Wigner–Kirkwood expansion of the density through second order in ħ

1. Premises

I take independent electrons in a local, spin-independent potential V(r) in three dimensions, at zero temperature and chemical potential μ. For a Kohn–Sham system V is the effective potential. I set the electron mass to 1 and keep ħ as the expansion parameter, so that H = −(ħ²/2)∇² + V. I assume that V is real, smooth, independent of ħ, and bounded together with each of its derivatives.

With Θ the unit step, the density of both spins and the Bloch density of one spin are

n(r, μ) = 2⟨r|Θ(μ − H)|r⟩,   C(r, β) = ⟨r|e^(−βH)|r⟩,

where β > 0 is a transform variable. For any energy ε the integral of e^(−βμ)Θ(μ − ε) over all μ is e^(−βε)/β. The spectral theorem then gives

∫ e^(−βμ) n(r, μ) dμ = (2/β)C(r, β).   (1)

I will expand C in ħ and invert (1) term by term.

2. The Bloch equation in powers of ħ

Inserting a complete set of plane waves gives

C = (2πħ)^(−3) ∫ d³p e^(−ip·r/ħ) u,   u = e^(−βH) e^(ip·r/ħ).   (2)

The function u obeys the Bloch equation ∂_β u = −Hu. I factor out the plane wave and the classical Boltzmann weight,

u = e^(ip·r/ħ) e^(−β(p²/2 + V)) w(r, p, β),

so that w = 1 at β = 0. Moving ∇ through the plane wave turns it into ∇ + ip/ħ, and moving it through e^(−βV) turns it into D = ∇ − β∇V. The terms p²/2 + V cancel between the two sides of the Bloch equation, which leaves

∂_β w = iħ p·D w + (ħ²/2) D²w.   (3)

I write w = w₀ + ħw₁ + ħ²w₂ + … and compare powers of ħ. This gives w₀ = 1 and, for j ≥ 1,

∂_β wⱼ = i p·D wⱼ₋₁ + ½D²wⱼ₋₂,   (4)

with w₋₁ = 0 and wⱼ = 0 at β = 0. At first order ∂_β w₁ = −iβ p·∇V, so

w₁ = −(i/2)β² p·∇V.

At second order the two sources are

i p·D w₁ = (β²/2)(p·∇)²V − (β³/2)(p·∇V)²,

½D²w₀ = −(β/2)∇²V + (β²/2)|∇V|².

Integrating their sum from 0 to β, I obtain

w₂ = (β³/6)(p·∇)²V − (β⁴/8)(p·∇V)² − (β²/4)∇²V + (β³/6)|∇V|².   (5)

3. The momentum integral

The integral in (2) is now a Gaussian average of w, with

(2πħ)^(−3) ∫ d³p e^(−βp²/2) = (2πħ²β)^(−3/2),   ⟨pᵢpⱼ⟩ = δᵢⱼ/β.

By induction on (4), wⱼ is a polynomial in p of parity (−1)ʲ. All odd orders therefore average to zero. In (5), (p·∇)²V averages to ∇²V/β and (p·∇V)² to |∇V|²/β, so

⟨w₂⟩ = (1/6 − 1/4)β²∇²V + (1/6 − 1/8)β³|∇V|².

The Bloch density is thus

C = (2πħ²β)^(−3/2) e^(−βV) [1 − ħ²β²∇²V/12 + ħ²β³|∇V|²/24 + O(ħ⁴)].   (6)

To justify the remainder I cut w after w₃ and call the resulting function u₃. By (3) and (4),

(∂_β + H)u₃ = −ħ⁴ e^(ip·r/ħ) e^(−β(p²/2 + V)) S,

S = i p·D w₃ + ½D²w₂ + (ħ/2)D²w₃.

By Duhamel's formula, u₃ − u is the integral over 0 < β′ < β of this source, taken at β′ and propagated by e^(−(β − β′)H). By the Feynman–Kac formula the propagation multiplies the supremum of a function's modulus by at most e^(−(β − β′) inf V).

It remains to check that the momentum integral of the source is integrable at β′ = 0. I give a term with the power β^ν and degree d in p the weight ν − d/2. Together with the integration over β, the first operation in (4) raises the weight by at least 1/2 and the second by at least 1. The term w₁ has weight 3/2 and the terms of w₂ have weight at least 2, so those of w₃ have at least 5/2 and those of S at least 2. Their coefficients are bounded in r by the premise on V. For ħ ≤ 1 the integral of e^(−β′p²/2) sup|S| over p is then at most a constant times β′^(2 − 3/2), which is integrable. The remainder in (6) is therefore O(ħ⁴), uniformly in r, at each fixed β.

4. Laplace inversion

Multiplied by 2/β, the three terms of (6) contain e^(−βV) times β^(−5/2), β^(−1/2) and β^(1/2). Euler's integral,

∫ e^(−βμ) Θ(μ − V)(μ − V)^(σ − 1) dμ = Γ(σ) β^(−σ) e^(−βV),   σ > 0,

inverts the first. With σ = 5/2 and Γ(5/2) = 3√π/4 I find the Thomas–Fermi density

n₀ = Θ(μ − V) k³/(3π²),   ħ²k² = 2(μ − V).   (7)

The third term would need σ = −1/2, for which Euler's integral diverges. I use instead the rule that multiplying a transform by β corresponds to applying ∂_μ to the original, with the derivative taken in the sense of distributions. The second and third terms carry β² and β³ relative to the first, so their inverse is

n₂ = −(ħ²/12) ∇²V ∂_μ²n₀ + (ħ²/24) |∇V|² ∂_μ³n₀.   (8)

I define the smooth density as ñ = n₀ + n₂. The Laplace transform is one-to-one on distributions supported on a half-line, so ñ is fixed by the terms kept in (6). Equations (1) and (6) state the sense in which it represents n: for each fixed β > 0,

∫ e^(−βμ)(n − ñ) dμ = O(ħ⁴) × ∫ e^(−βμ) n₀ dμ.   (9)

Where V > μ, ñ vanishes. Where V < μ, the derivatives in (8) are ordinary ones, and ∂_μ k = 1/(ħ²k) gives

∂_μ n₀ = k/(π²ħ²),   ∂_μ²n₀ = 1/(π²ħ⁴k),   ∂_μ³n₀ = −1/(π²ħ⁶k³).

Substitution in (8) yields

ñ = k³/(3π²) − ∇²V/(12π²ħ²k) − |∇V|²/(24π²ħ⁴k³).

Since k is proportional to 1/ħ at fixed μ − V, the first term is of order ħ^(−3) and the other two are of order ħ^(−1). From here on I set ħ = 1, which with Hartree atomic units gives the result

ñ = k³/(3π²) − ∇²V/(12π²k) − |∇V|²/(24π²k³),   k² = 2(μ − V) > 0.   (10)

I call the second and third terms n_L and n_G. Their sizes relative to the first are

n_L/n₀ = −∇²V/(4k⁴),   n_G/n₀ = −|∇V|²/(8k⁶).   (11)

Both corrections are small where |∇²V| ≪ 4k⁴ and |∇V|² ≪ 8k⁶.

5. The turning surface and the particle number

I now assume also that the region V ≤ μ is bounded and that ∇V ≠ 0 on its boundary, the turning surface. At a small distance δ inside that surface, k² = 2|∇V|δ + O(δ²). Hence n_G diverges as −δ^(−3/2), and (10) cannot be integrated as an ordinary function. I go back to the distribution (8) to count particles.

Because n₀ depends on position through μ − V, the chain rule gives

∇·(∇V ∂_μ²n₀) = ∇²V ∂_μ²n₀ − |∇V|² ∂_μ³n₀.

Eliminating the third derivative from (8), I get

n₂ = −(1/24)[∇²V ∂_μ²n₀ + ∇·(∇V ∂_μ²n₀)].

The divergence of a distribution with bounded support integrates to zero over all space. The smooth particle number is therefore Ñ = N₀ + N₂, with

N₀ = ∫ d³r k³/(3π²),   N₂ = −∫ d³r ∇²V/(24π²k),   (12)

both taken over V < μ. The remaining singularity is δ^(−1/2), which is integrable.

6. The Laplacian term from static response

I take V = v cos(q·r) and expand (10) to first order in v, with k now the unperturbed Fermi wave number. The term n_G is of second order and drops out. The other two give δñ = χV with

χ = −(k/π²)[1 − q²/(12k²)].

The Lindhard function of the free gas, for η = q/(2k) < 1, is

χ = −(k/π²)[½ + ((1 − η²)/(4η)) ln((1 + η)/(1 − η))].

The logarithm is 2η + 2η³/3 + …, so the bracket is 1 − η²/3 + … = 1 − q²/(12k²) + …. This confirms the coefficient of n_L.

7. The gradient term from a uniform field

The potential V = Fz with F > 0 is unbounded, so I solve it separately and compare with (10). The energy-normalised states along z are (2F)^(1/3) F^(−1/2) Ai(t), with t = (2F)^(1/3)(z − ε/F). For each ε < μ the free transverse motion holds (μ − ε)/π electrons per unit area, spin included. Changing variable from ε to t, I find

n = (F/π) J(s),   J(s) = ∫ₛ^∞ (t − s) Ai²(t) dt,   s = −k²/(2F)^(2/3).

Airy's equation makes y = Ai² obey y‴ = 4ty′ + 2y. Since J″ = Ai²(s), two integrations from +∞ give J‴ = 4sJ′ − 6J. With x = −s this reads

d³J/dx³ + 4x dJ/dx − 6J = 0.

At large x, balancing the last two terms gives a power-like solution. Balancing the first two gives a pair that oscillates with phase 2ζ, where ζ = (2/3)x^(3/2) = k³/(3F). For the power-like solution I insert A[x^(3/2) + c x^(−3/2) + …] and find −3/8 − 12c = 0, so c = −1/32.

The amplitudes follow from matching J″ to the leading asymptotic form Ai²(−x) ≈ (1 + sin 2ζ)/(2π√x). The steady part gives A = 2/(3π). Since (dζ/dx)² = x, the oscillating part of J is −sin 2ζ/(8πx^(3/2)). With x^(3/2) = k³/(2F) the density becomes

n = k³/(3π²) − F²(1 + 6 sin 2ζ)/(24π²k³) + O(F/ζ²).   (13)

The steady terms are those of (10), which confirms the coefficient of n_G. The oscillating term has six times the amplitude of n_G, so in this field (10) is not a pointwise expansion of n. With ħ restored, its phase is 2[2(μ − V)]^(3/2)/(3ħF), whose μ-derivative is nonzero for μ > V. I average the term over μ with a smooth weight supported in a closed, bounded interval above V. Each integration by parts then supplies a factor ħ, so the average falls faster than any power of ħ and leaves the steady terms.

8. Illustration: a model sodium cluster

I use the symmetrised Woods–Saxon well, with r now the distance from the centre:

V(r) = −V₀[1/(1 + e^((r − R)/a)) − 1/(1 + e^((r + R)/a))] = −V₀ sinh(R/a)/Q,

Q = cosh(r/a) + cosh(R/a).

It is a smooth function of r², so it meets the premises at the centre as well. Its derivatives are

V′ = V₀ sinh(R/a) sinh(r/a)/(aQ²),

V″ = V₀ sinh(R/a)[Q cosh(r/a) − 2 sinh²(r/a)]/(a²Q³),

and they enter (10) through |∇V| = V′ and ∇²V = V″ + (2/r)V′.

I assume a radius R = 1.0 nm, a surface width a = 0.08 nm and an interior density parameter rₛ = 0.21 nm, so the results below are the model's. I choose μ = −W, where W = 2.75 eV is the work function of polycrystalline bulk sodium (compiled value, Tran 2019). I fix the depth by requiring that a flat potential −V₀ have the density 3/(4πrₛ³) = 25.8 nm⁻³. By (7) this means V₀ = W + k₀²/2 with k₀ = (9π/4)^(1/3)/rₛ, which gives V₀ = 5.93 eV.

The turning radius rₜ solves V = −W, that is,

cosh(rₜ/a) = (V₀/W) sinh(R/a) − cosh(R/a),

and equals 1.012 nm. Inside it, (10) and (11) give:

r (nm) | n₀ (nm⁻³) | n_L/n₀ (%) | n_G/n₀ (%) | ñ (nm⁻³)
0.60 | 25.3 | −0.372 | −9.32 × 10⁻⁴ | 25.2
0.70 | 24.1 | −1.26 | −0.0117 | 23.8
0.80 | 20.5 | −4.35 | −0.158 | 19.6
0.90 | 11.5 | −16.2 | −3.04 | 9.32
0.95 | 5.34 | −38.1 | −24.4 | 2.00

At each listed radius both corrections lower the density, and the Laplacian term is the larger in magnitude. Their sum cancels n₀ at r = 0.962 nm, which is 0.050 nm inside the turning surface, so the smallness conditions below (11) are violated there.

The plot below follows ñ and its three terms in (10) through the surface of the model cluster, with R = 1.0 nm, a = 0.08 nm, rₛ = 0.21 nm and μ = −2.75 eV. The smooth density stays close to n₀ in the interior and drops below it in the surface region, at first mainly through n_L. Closer to the turning surface n_G overtakes n_L, and beyond r = 0.962 nm ñ is negative, so (10) can no longer be read as a local density.

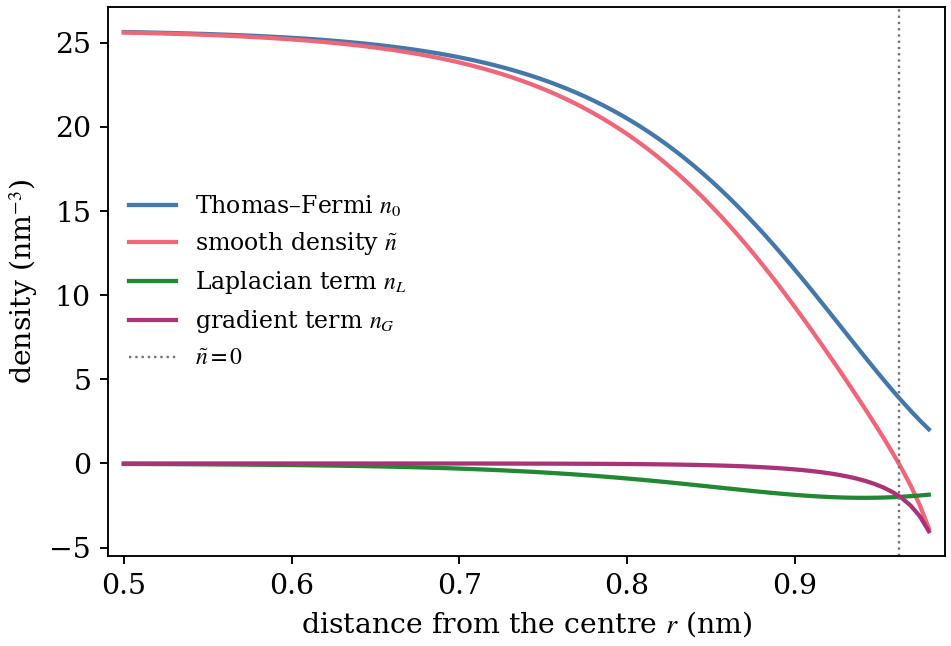

For the particle number I evaluate (12) with d³r = 4πr² dr. The substitution r = rₜ(1 − τ²), with 0 < τ < 1, removes the endpoint singularity. I obtain N₀ = 73.3 and N₂ = -2.2. At this chemical potential the second-order term lowers the Thomas–Fermi count by 3.0 %, and the smooth electron number of the model cluster is Ñ = 71.2.